# How the beam break-up threshold of an EUV energy-recovery linac responds to design changes

An energy-recovery linac accelerates electron bunches, sends them through the undulator of an EUV free-electron laser, and returns them to the same cavities at the decelerating phase. If each bunch radiates a fixed EUV energy per unit charge, the source power is proportional to the average beam current, and a limit on current is a limit on power.

The return path closes a feedback loop. A transverse (dipole) mode of a cavity deflects a bunch on its first pass. The bunch comes back off axis, and there it exchanges energy with the mode that deflected it. The **beam break-up threshold** is the current above which this exchange outweighs the mode's losses, so that the deflection grows.

**Question.** A niobium linac accelerates at $f_0$ = 1.3 GHz and has a dipole mode at $f$ = 1.8 GHz. In which direction, and how far, does the threshold move when we change the mode damping, the beam momentum, the return optics, the mode frequency, the path length or the bunch rate?

## Model and conventions

- There is one mode, with $\omega=2\pi f$, $k=\omega/c$ and loaded quality factor $Q\gg1$. Without beam its amplitude decays at the rate $\Gamma=\omega/(2Q)$. It deflects along $x$, and the optics do not couple $x$ to $y$.
- The cavity is thin and the electrons are ultrarelativistic. Point bunches with charge of magnitude $q$ arrive at the rate $f_b$, so the current is $I=qf_b$. They make their first pass on axis, with momentum $p$. We write $V_b=pc/e$, with $e>0$.
- There is one recirculation, with a fixed return time $T$. A deflection angle $\theta$ on the first pass becomes an offset $x=M_{12}\theta$ on the second. The element $M_{12}$, in metres per radian, includes any acceleration along the way.
- The transverse voltage is $V_\perp=c\,\Delta p_x/e$, so that $\theta=V_\perp/V_b$. The longitudinal voltage $V_\parallel$ is an electron's energy gain divided by $e$.
- A mode with complex transverse voltage amplitude $A$ stores the energy $U=|A|^2/[\omega(R/Q)]$. This defines $R/Q$, in ohms.

## From the feedback loop to the threshold

### What one bunch does to the mode

The Panofsky–Wenzel theorem for a rigid ultrarelativistic beam reads $\partial V_\perp/\partial t=-c\,\partial V_\parallel/\partial x$. Since $V_\parallel$ of a dipole mode vanishes on axis, the voltages to first order in $x$ are

$$V_\perp=\mathrm{Im}\left(Ae^{i\omega t}\right),\qquad V_\parallel=-kx\,\mathrm{Re}\left(Ae^{i\omega t}\right).\tag{1}$$

A bunch crossing at offset $x$ gives the mode the energy $-qV_\parallel$. To first order in $q$ this equals $2\,\mathrm{Re}(A^*\delta A)/[\omega(R/Q)]$, where $\delta A$ is the change in amplitude. The mode is linear, so the same $\delta A$ must satisfy this balance for every $A$:

$$\delta A=\tfrac12\,\omega k\,(R/Q)\,q\,x\,e^{-i\omega t}.\tag{2}$$

### Closing the loop

A bunch returning at time $t$ was deflected at $t-T$, so its offset is

$$x=\frac{M_{12}}{V_b}\,\mathrm{Im}\left[A(t-T)\,e^{i\omega(t-T)}\right].$$

Inserting this in Eq. (2) gives one slow term and one term proportional to $e^{-2i\omega t}$. The phase of the second advances by $2f/f_b$ turns from bunch to bunch. We take this to be a non-integer, and take $A$ to change little over the bunches needed for these phases to cancel. For $f_b=f_0$ the advance is 36/13 turns, and thirteen successive phase factors sum to zero. The slow term and the damping leave

$$\frac{dA}{dt}=-\Gamma A(t)-i\kappa\,e^{-i\omega T}A(t-T),\qquad \kappa=\frac{I\,\omega k\,(R/Q)\,M_{12}}{4V_b}.\tag{3}$$

A solution $A\propto e^{st}$ requires

$$s+\Gamma=-i\kappa\,e^{-i\omega T}e^{-sT}.\tag{4}$$

### The short-delay threshold

If $A$ changes little during one return, we can replace $e^{-sT}$ by 1. The growth rate is then $\mathrm{Re}\,s=-\Gamma-\kappa\sin\omega T$. It passes through zero at

$$\boxed{I_{\rm th}=-\frac{2pc}{e\,(R/Q)\,Q\,k\,M_{12}\sin\omega T}}\qquad\text{for }M_{12}\sin\omega T<0,\tag{5}$$

and it can be written as $\mathrm{Re}\,s=\Gamma(I/I_{\rm th}-1)$.

To separate size from phase, define the phase offset $\Delta=\omega T+\pi/2$ for positive $M_{12}$ and $\Delta=\omega T-\pi/2$ for negative $M_{12}$. Reduce it by whole turns to lie between $-\pi$ and $\pi$. Then

$$I_{\rm th}=\frac{I_0}{\cos\Delta},\qquad I_0=\frac{2V_b}{(R/Q)\,Q\,k\,|M_{12}|},\qquad |\Delta|<\frac{\pi}{2}.\tag{6}$$

The worst phase is $\Delta=0$. There the bunch with the largest offset returns just when the mode decelerates it most strongly.

### Keeping the delay

Some of our changes push $|\Delta|$ beyond $\pi/2$, so we also solve Eq. (4) with the delay retained. Its right side equals $\Gamma(I/I_0)e^{-i\Delta-sT}$. At threshold $s$ is imaginary, and we write $s=-i\Gamma\tan u$ with $|u|<\pi/2$. The left side becomes $\Gamma e^{-iu}/\cos u$. Comparing moduli and phases gives the threshold with delay:

$$I_d=\frac{I_0}{\cos u},\qquad u+\Gamma T\tan u=\Delta.\tag{7}$$

The function $u+\Gamma T\tan u$ is odd and increases through all real values, so the root is unique. Adding whole turns to $\Delta$ cannot lower $|u|$, so Eq. (7) gives the lowest crossing. With $z=s+\Gamma$, Eq. (4) gives $ds/dI=z/[I(1+Tz)]$. Its real part is positive at a crossing, so the mode grows above $I_d$.

Three consequences follow.

1. Since $\cos u\le1$, the threshold is at least $I_0$ at every phase.
2. For $|\Delta|<\pi/2$ we have $|u|\le|\Delta|$, so $I_d\le I_{\rm th}$. To first order in $\Gamma T$, $I_d=I_{\rm th}(1-\Gamma T\tan^2\Delta)$. Equation (5) therefore applies when $\Gamma T\ll\sin^2\omega T$.
3. For $|\Delta|>\pi/2$ the threshold is still finite. Using $1/\cos u>\tan|u|$ and $|u|<\pi/2$ gives

$$I_d>\frac{I_0\,(|\Delta|-\pi/2)}{\Gamma T}=\frac{4V_b\,(|\Delta|-\pi/2)}{\omega k\,(R/Q)\,|M_{12}|\,T}.\tag{8}$$

This bound does not contain $Q$, and $I_d$ approaches it as $\Gamma T\to0$.

## The baseline machine

Energy recovery requires $T=(n+\tfrac12)/f_0$ with integer $n$. We fill every RF period, so $f_b=f_0$. The following parameters are assumed, and all results belong to this model linac.

| Assumed parameter | Value |
|---|---|
| $pc$ at the first pass | 50 MeV |
| $R/Q$ | 100 Ω |
| Loaded $Q$ | 100000 |
| $M_{12}$ | 10 m/rad |
| $n$ | 520 |

These give $k$ = 37.7 m⁻¹, $T$ = 400.4 ns and $\Gamma T$ = 0.0226. The phase offset is $\Delta$ = -20.8°, and $\sin\omega T$ = −0.935.

The floor is $I_0$ = 26.5 mA. Equation (5) gives $I_{\rm th}$ = 28.35 mA, and Eq. (7) gives $I_d$ = 28.26 mA. An operating current of 20 mA is therefore stable. In the short-delay limit a disturbance then decays with a time constant of 60.0 µs, against 17.7 µs without beam.

Each change below starts from this baseline and holds the other parameters fixed.

## Change 1: halve the loaded Q

**Reasoning.** The beam's drive $\kappa$ does not contain $Q$. Halving $Q$ doubles the damping $\Gamma$, so twice the current is needed to balance it. The threshold should double.

**Calculation.** Equation (5) gives 56.7 mA. Equation (7) gives 56.4 mA, a factor of 1.994 above its baseline value. The factor falls short of 2 because the delay correction $\Gamma T\tan^2\Delta$ doubles as well.

## Change 2: raise the momentum

**Reasoning.** Let $pc$ rise to 60 MeV. The same voltage now deflects the bunch less, so the returning offset and the drive both fall as $1/p$. The threshold should rise in proportion to $p$, by 20%.

**Calculation.** Equation (5) gives 34.0 mA. Neither $\Delta$ nor $\Gamma T$ changes, so $I_d$ rises by the same factor, to 33.9 mA.

## Change 3: double or reverse the optics element

**Reasoning.** Doubling $M_{12}$ doubles the offset produced by a given deflection, so the threshold should halve. Reversing its sign shifts $\Delta$ by $\pi$. A bunch that gave energy to the mode now takes energy from it, so at low current the beam adds damping. The threshold should then rise to the scale set by Eq. (8), which contains the large factor $1/(\Gamma T)$.

**Calculation.** With $M_{12}$ doubled, $I_{\rm th}$ = 14.2 mA, below the operating current. At 20 mA the short-delay rate makes the amplitude grow by a factor of $\exp(1)$ every 43.0 µs.

With the sign reversed, $\Delta$ = 159.2° and Eq. (5) does not apply. Equation (8) places the threshold above 1.41 A, and Eq. (7) gives 1.44 A.

## Change 4: shift the mode frequency

**Reasoning.** The frequency enters Eq. (6) through $k$ and through $\Delta$. At fixed $Q$ and $R/Q$,

$$\frac{\partial\ln I_{\rm th}}{\partial f}=-\frac1f+2\pi T\tan\Delta.\tag{9}$$

At the baseline the second term is 1700 times as large as the first, so the phase decides the response. A shift of 0.2 MHz, or 111 parts per million, turns $\Delta$ by 28.8°.

An upward shift carries the negative $\Delta$ through zero and leaves it closer to the worst phase, so the threshold should fall. The floor $I_0$ limits the fall due to phase to 6.5%. A downward shift moves $\Delta$ toward $-\pi/2$, where $1/\cos\Delta$ steepens. The threshold should rise, and by more than it fell.

**Calculation.** The upward shift gives $\Delta$ = 8.1° and $I_{\rm th}$ = 26.8 mA, a fall of 5.6%. The downward shift gives $\Delta$ = -49.6° and $I_{\rm th}$ = 40.9 mA, a rise of 44%. The phase pattern repeats with a frequency period $1/T$ = 2.50 MHz.

## Change 5: lengthen the return path

**Reasoning.** To preserve energy recovery, the path must change by whole RF wavelengths, $c/f_0$ = 231 mm. Each wavelength adds $f/f_0=18/13$ turns to $\omega T$, a net advance of 5/13 of a turn.

One added wavelength takes $\Delta$ beyond $\pi/2$, so the threshold should rise to the scale of Eq. (8). Three added wavelengths give a net advance of 2/13 of a turn. This leaves $\Delta$ below $\pi/2$ and somewhat farther from zero than at the baseline, so the rise should be modest.

**Calculation.** One wavelength gives $\Delta$ = 117.7°, a bound of 565 mA and $I_d$ = 616 mA. Three give $\Delta$ = 34.6° and $I_d$ = 31.9 mA. The threshold is thus not monotonic in path length.

The path length also changes the value of extra damping. With one wavelength added, the bound in Eq. (8) is independent of $Q$, so halving $Q$ should gain little. Equation (7) gives 661 mA, a rise of 7.3%, where the same step nearly doubled the baseline threshold.

The gain from halving $Q$ is a factor of 2 at the worst phase, but it fades as $|\Delta|$ passes $\pi/2$ and the threshold climbs steeply. The curves show $I_d$ from Eq. (7) against $\Delta$ for $Q$ = 100000 and 50000, with the other parameters in that equation at their baseline values. The points place the baseline path in the valley, where extra damping helps, and the path with one added wavelength on the flank, where the two curves nearly merge.

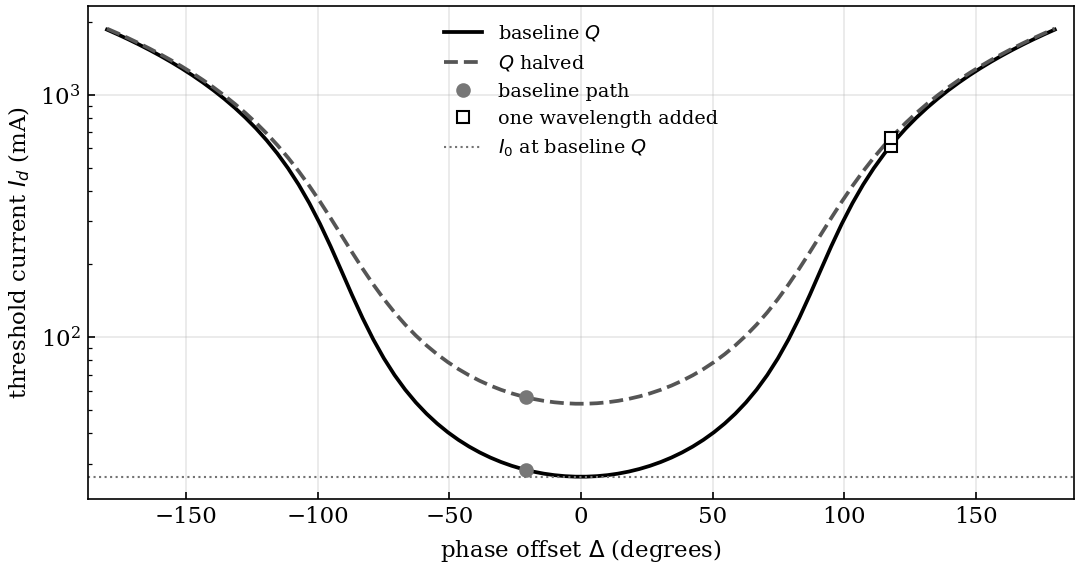

## Change 6: halve the bunch rate

**Reasoning.** Charge and bunch rate enter Eq. (3) through their product $I$. With $f_b=f_0/2$ the rotating term advances by 72/13 turns per bunch and again cancels over thirteen bunches. The threshold current should not move.

**Calculation.** The threshold stays at $I_d$ = 28.3 mA, and the bunch charge that reaches it doubles from 21.7 pC to 43.5 pC.

## The responses side by side

| Change | $\Delta$ (degrees) | $I_{\rm th}$, Eq. (5) (mA) | $I_d$, Eq. (7) (mA) | $I_d$ relative to baseline |
|---|---|---|---|---|
| Baseline | -20.8 | 28.3 | 28.3 | 1 |
| $Q$ halved | -20.8 | 56.7 | 56.4 | 1.99 |
| $pc$ raised to 60 MeV | -20.8 | 34.0 | 33.9 | 1.20 |
| $M_{12}$ doubled | -20.8 | 14.2 | 14.1 | 0.500 |
| $M_{12}$ reversed | 159.2 | does not apply | 1440 | 50.8 |
| $f$ up by 0.2 MHz | 8.1 | 26.8 | 26.8 | 0.947 |
| $f$ down by 0.2 MHz | -49.6 | 40.9 | 39.7 | 1.41 |
| Path longer by one wavelength | 117.7 | does not apply | 616 | 21.8 |
| Path longer by three wavelengths | 34.6 | 32.2 | 31.9 | 1.13 |
| Bunch rate halved | -20.8 | 28.3 | 28.3 | 1 |

The two largest gains come from the phase. A shift in mode frequency of at most $1/(2T)$, which is 1.25 MHz for the baseline path, brings any phase back to $\Delta=0$ and removes such a gain. If the mode frequency is uncertain by that much in either direction, stability is assured by keeping the current below the floor $I_0$:

$$Q<\frac{2pc}{e\,I\,(R/Q)\,k\,|M_{12}|}.\tag{10}$$

For the model linac at 20 mA, a loaded $Q$ below 1.33 × 10⁵ keeps this mode stable at every return phase.